Isotherm and adiabat bounds for a bump layer: a wrong attempt and its repair

The attempt in section 2 is wrong. It swaps the kind of sheet that gives the upper bound on thermal resistance, and so passes a layer that misses its temperature budget. The correct order is R_iso ≤ R ≤ R_ad, where R_iso is the resistance with perfectly conducting sheets inserted and R_ad the resistance with insulating sheets inserted.

1. Model and conventions

Conduction is steady, has no sources in the body and obeys Fourier's law, q = −k∇T. The conductivity k is a positive scalar that depends on position but not on temperature, and the materials are in perfect thermal contact. The two ends are isothermal and differ by ΔT; the other faces are adiabatic. With Q the heat flow from the hot end to the cold end, R = ΔT/Q. Inserted sheets have zero thickness, exchange no heat with the outside, and leave the resistance finite and nonzero.

The following dimensions and conductivities are assumed parameters, and the results belong to this model.

Solder bumps: square prisms of side a = 50 µm and height h = 40 µm, on a square grid of pitch p = 100 µm, with k_s = 50 W/(m K).
Polymer underfill between the bumps: k_u = 0.5 W/(m K).
Dielectric cap covering both: thickness t = 5 µm, k_c = 1 W/(m K).

The cold end is the plane z = 0 under the bumps, and the hot end is the top of the cap, z = h + t. We treat one cell with a bump at its centre. Its side walls are mirror planes and therefore adiabatic. The solder fills the area fraction f = a²/p² = 0.250. Lower-case r means resistance times area, so r = Rp² for the cell, and for the three materials

r_s = h/k_s = 0.800 mm² K/W,
r_u = h/k_u = 80 mm² K/W,
r_c = t/k_c = 5 mm² K/W.

The question is whether ΔT stays within a budget of 10 K at a mean flux Q/p² = 100 W/cm².

2. The wrong attempt

Step 1. Put a perfectly conducting sheet in the plane z = h. Solder and underfill are then in parallel, and the pair is in series with the cap:

r_iso = r_c + 1/[f/r_s + (1 − f)/r_u] = 8.11 mm² K/W.   (1)

Step 2. Instead, put insulating sheets along the sides of the bump and continue them through the cap. The cell becomes two independent columns in parallel:

r_ad = 1/[f/(r_c + r_s) + (1 − f)/(r_c + r_u)].   (2)

Step 3 (wrong). "The true temperature field minimises the dissipation ∫k|∇T|² dV. A conducting sheet constrains the field, which raises the dissipation and with it the resistance. Conducting sheets thus give the upper bound, and insulating sheets, the opposite extreme, give the lower: r_ad ≤ r ≤ r_iso."

Step 4 (wrong answer). "The budget needs the upper bound alone. Since ΔT ≤ (Q/p²) r_iso = 8.11 K, the layer passes."

3. The symptom

Evaluate the bound that the attempt skipped. Equation (2) gives r_ad = 19.3 mm² K/W, so the supposed floor lies above the supposed ceiling of 8.11 mm² K/W. No value of r satisfies step 3.

Other parameters do not rescue it. With D = f r_u + (1 − f) r_s, equations (1) and (2) read r_iso = r_c + r_s r_u/D and r_ad = (r_c + r_s)(r_c + r_u)/(r_c + D). Subtraction gives

r_ad − r_iso = f(1 − f) r_c (r_u − r_s)²/[D(r_c + D)] ≥ 0.   (3)

The gap vanishes for r_c = 0 or r_u = r_s. A check on a bump layer without a cap, or with equal solder and underfill conductivities, therefore cannot reveal the swap.

4. The faulty line

The fault is in step 3, in the words "and with it the resistance". The temperature field minimises the dissipation at fixed ΔT, and there the dissipation equals ΔT²/R. Raising it lowers the resistance. Dissipation grows with resistance at fixed Q, where it equals Q²R, and that is the condition of the flux principle, which governs the insulating sheets.

5. The mended derivation

Define two forms of the dissipation,

E[T] = ∫k|∇T|² dV and F[q] = ∫(|q|²/k) dV.

For the true fields both equal −∫q·∇T dV. Since ∇·q = 0, the divergence theorem turns this into −∮T q·n dS, with n the outward normal. The side walls contribute nothing and the ends give QΔT, so

E[T] = ΔT²/R and F[q] = Q²R.   (4)

Equation (4) also holds for a body with sheets, with that body's resistance. A conducting sheet has one temperature and takes up no net heat, and an insulating sheet passes no flux, so neither adds a surface term.

Temperature principle. Take a continuous, piecewise smooth trial field T* = T + η, with η = 0 on both ends. The cross term in E[T*] is −2∫q·∇η dV = −2∮η q·n dS. It vanishes because η = 0 on the ends and q·n = 0 on the walls. Hence

E[T*] = ΔT²/R + E[η] ≥ ΔT²/R.   (5)

The temperature field of the body with conducting sheets, at the same ΔT, is such a trial field. Its dissipation is ΔT²/R_iso, so 1/R_iso ≥ 1/R.

Flux principle. Take a trial flux q* = q + j that is free of divergence, has a continuous normal component at interfaces, does not cross the walls and carries the same Q. The cross term in F[q*] is −2∫∇T·j dV = −2∮T j·n dS. It vanishes because j·n = 0 on the walls, while on each end T is constant and j carries no net heat. Hence

F[q*] = Q²R + F[j] ≥ Q²R.   (6)

The flux of the body with insulating sheets, at the same Q, is such a trial flux. Its dissipation is Q²R_ad, so R_ad ≥ R. Under the premises of section 1, wherever the sheets are placed,

R_iso ≤ R ≤ R_ad.   (7)

6. The size of the error

By (7), the drop lies between 8.11 K and 19.3 K. The budget falls inside this interval, so deciding the question takes a sharper bound.

In (5), let T* be linear in z within each layer. At z = h let it exceed the cold-end temperature by θ(x, y)ΔT. Write k_i for the local conductivity of the bump layer, with i = s or u, and ⟨ ⟩ for the average over the cell area. Integration over z gives

1/r ≤ ⟨θ²/r_i + (1 − θ)²/r_c + (k_i h + k_c t)|∇θ|²/3⟩.   (8)

Completing the square turns the first two terms into

1/(r_c + r_i) + (1/r_i + 1/r_c)(θ − θ_i)², with θ_i = r_i/(r_c + r_i),

and the first part of this averages to 1/r_ad.

Choose θ = θ_s on the bump. Let it rise linearly to θ_u across a square frame of width w around the bump, with a + 2w ≤ p, and stay at θ_u beyond. Put δ = θ_u − θ_s. The square contour lying ξ outside the bump's edges has length 4(a + 2ξ), and on it θ − θ_u = −δ(1 − ξ/w) and |∇θ| = δ/w. Integrating over ξ from 0 to w turns (8) into r ≥ r_low, where

1/r_low = 1/r_ad + (δ²/p²)[(2w/3)(2a + w)(1/r_u + 1/r_c) + 4(a + w)(k_u h + k_c t)/(3w)].   (9)

The choice w = 10 µm gives r_low = 13.4 mm² K/W. The model's resistance is therefore between 1.65 and 2.38 times the value that the attempt called its ceiling.

The attempt promised a drop of at most 8.11 K. The drop is at least 13.4 K and at most 19.3 K, so the layer fails the budget of 10 K. The swapped bound would permit a mean flux of 123 W/cm². The flux that (7) guarantees to meet the budget is 51.9 W/cm², and by (9) any flux above 74.9 W/cm² breaks it.

Compared with the budget of 10 K, the drops given by (1), (2) and (9) are plotted against the cap thickness t, at a mean flux of 100 W/cm² with w = 10 µm and the other parameters unchanged. The three bounds meet as the cap vanishes; elsewhere in the plotted range the true drop lies between the upper two, and the attempt's supposed ceiling r_iso gives the lowest curve. At t = 5 µm that curve is still under the budget, while the sharper lower bound r_low has already crossed it.

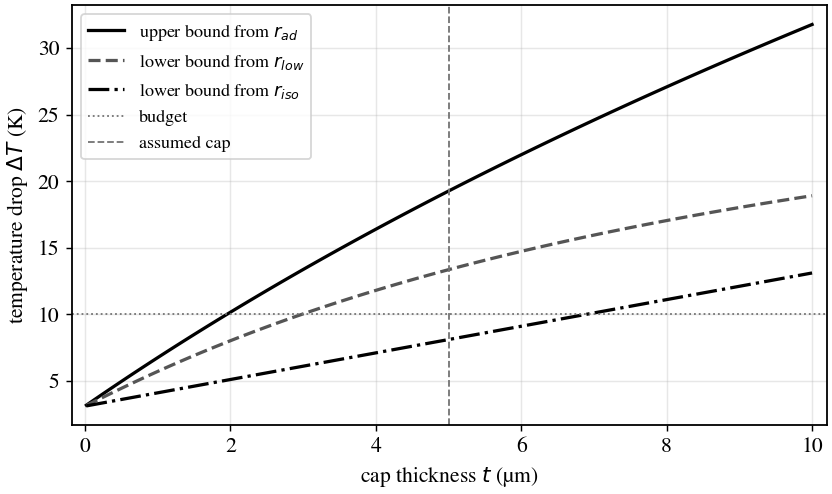

